\section*{Grain-boundary mobility of a degenerate film: the parabolic band}

\paragraph{Result.} Grains of length $L$ along the current, electron density $n$, planar boundaries. Energies are counted from the band edge inside a grain: Fermi energy $E_F$, barrier top $E_b$. Then
\begin{equation}
\mu_{\rm gb}=\frac{L e m^{*}kT}{2\pi^{2}\hbar^{3}n}\,
\ln\!\left[1+\exp\frac{E_F-E_b}{kT}\right].
\label{eq:par}
\end{equation}
Assumption examined: the band is parabolic. It is replaced by the isotropic, spin-degenerate band
\begin{equation}
\gamma(\varepsilon)\equiv\varepsilon(1+\alpha\varepsilon)=\frac{\hbar^{2}k^{2}}{2m^{*}},\qquad \alpha\ge 0,
\label{eq:kane}
\end{equation}
with $\varepsilon$ the energy above the local band edge and $m^{*}$ the band-edge mass.

\paragraph{Premises kept.}
\begin{itemize}
\item The barrier depends on $x$ alone, so $E$ and $\mathbf k_\parallel$ are conserved.
\item Motion is classical: an electron that can reach the top is transmitted, any other is reflected.
\item Each grain supplies electrons with its own Fermi function. The voltage per boundary is $V=FL$, with $F$ the mean field, and the response is linear in $V$.
\end{itemize}

\paragraph{Where the assumption enters.} At the barrier top the kinetic energy is $E-E_b$. Transmission requires
\begin{equation}
k_\parallel^{2}\le \frac{2m^{*}}{\hbar^{2}}\,\gamma(E-E_b).
\end{equation}
At fixed $\mathbf k_\parallel$, $v_x\,dk_x=dE/\hbar$. The open states fill a disc of area $2\pi m^{*}\gamma(E-E_b)/\hbar^{2}$, so the current density has magnitude
\begin{equation}
J=\frac{e m^{*}}{2\pi^{2}\hbar^{3}}\int_{E_b}^{\infty}\gamma(E-E_b)\,(f_L-f_R)\,dE .
\end{equation}
To first order $f_L-f_R=eV(-\partial f/\partial E)$. With $J=ne\mu F$,
\begin{equation}
\mu_{\rm gb}=\frac{L e m^{*}}{2\pi^{2}\hbar^{3}n}\,S,\qquad
S=\int_{E_b}^{\infty}\gamma(E-E_b)\left(-\frac{\partial f}{\partial E}\right)dE .
\label{eq:S}
\end{equation}
For $\alpha=0$ the integral is $kT\ln[1+e^{(E_F-E_b)/kT}]$, which is \eqref{eq:par}.

The band shape enters a second time through $E_F$. For $kT\to0$ the density fixes the Fermi wavevector, hence
\begin{equation}
\gamma(E_F)=\gamma_F\equiv\frac{\hbar^{2}(3\pi^{2}n)^{2/3}}{2m^{*}},\qquad
E_F=\frac{2\gamma_F}{1+\sqrt{1+4\alpha\gamma_F}} .
\label{eq:EF}
\end{equation}

\paragraph{Correction.} Take $kT\to0$ at fixed $n$, $m^{*}$ and $E_b<E_F$. Then $-\partial f/\partial E$ becomes a delta function at $E_F$ and $S=\gamma(E_F-E_b)$. The parabolic value is $S_0=\gamma_F-E_b$; neither depends on temperature. Expanding the product,
\begin{equation}
S=\gamma(E_F)-E_b-2\alpha E_FE_b+\alpha E_b^{2}
=S_0-\alpha E_b(2E_F-E_b).
\end{equation}
The fractional reduction of the mobility is therefore
\begin{equation}
r\equiv1-\frac{S}{S_0}=\frac{\alpha E_b(2E_F-E_b)}{\gamma_F-E_b}.
\label{eq:r}
\end{equation}
By \eqref{eq:EF}, $E_F=\gamma_F-\alpha\gamma_F^{2}+O(\alpha^{2})$. The first correction is
\begin{equation}
\boxed{\,r_1=\alpha E_b\left(1+\frac{\gamma_F}{\gamma_F-E_b}\right)}
\label{eq:r1}
\end{equation}

\paragraph{Reading the sign.} Two first-order changes of $S$ compete:
\begin{itemize}
\item more open transverse states at given kinetic energy: $+\alpha(\gamma_F-E_b)^{2}$;
\item lower Fermi energy at given density: $-\alpha\gamma_F^{2}$.
\end{itemize}
The second wins for $0<E_b<\gamma_F$. Correcting the state count alone gives the wrong sign. At $E_b=0$ the two cancel: $S=\gamma_F$ for every $\alpha$, because the density fixes the cross-section of the Fermi sphere.

The remainder follows from $\gamma_F-E_F=\alpha E_F^{2}$:
\begin{equation}
r_1-r=\frac{2\alpha^{2}E_bE_F^{2}}{\gamma_F-E_b}\ge0 ,
\end{equation}
so first order overstates the reduction whenever $\alpha$ and $E_b$ are positive.

\paragraph{Size.} Model film with the density and grain size set for In$_2$O$_3$:Sn: $n=0.500\ \mathrm{nm^{-3}}$, $L=20$ nm. Assumed band parameters: $m^{*}=0.2\,m_e$ and $\alpha=0.4\ \mathrm{eV^{-1}}$. These give $\gamma_F=1.15$ eV and $E_F=0.856$ eV. The barrier heights in the table are assumed too; $\mu_0$ is the parabolic mobility and $\mu$ the one from \eqref{eq:r}, both for $kT\to0$ and in $\mathrm{cm^{2}\,V^{-1}\,s^{-1}}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$E_b$ (eV) & $\mu_0$ & $\mu$ & $r_1$ (\%) & $r$ (\%)\\
\hline
0.1 & 84.7 & 79.5 & 8.38 & 6.15\\
0.2 & 76.6 & 66.9 & 17.7 & 12.7\\
0.4 & 60.5 & 43.5 & 40.5 & 28.0\\
\hline
\end{tabular}
\end{center}

For the middle barrier the first correction lowers the model's mobility by 17.7\,\%; keeping all orders in $\alpha$ leaves a reduction of 12.7\,\%. The grain size cancels from both fractions, since $L$ multiplies $S$ and $S_0$ alike.

The fractional reduction of the mobility for $kT\to0$ is plotted against $\alpha$, to first order and to all orders, with $E_b=0.2$ eV, $n=0.500\ \mathrm{nm^{-3}}$ and $m^{*}=0.2\,m_e$ held fixed. The two curves leave the origin with the same slope, and the full result then falls increasingly below the straight line of the first correction.

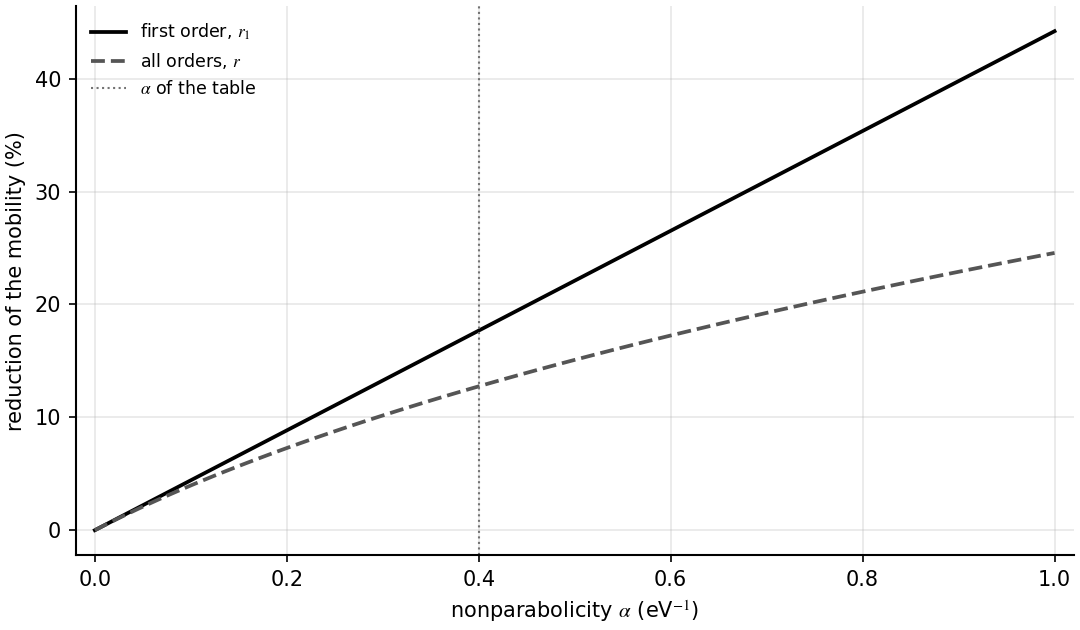

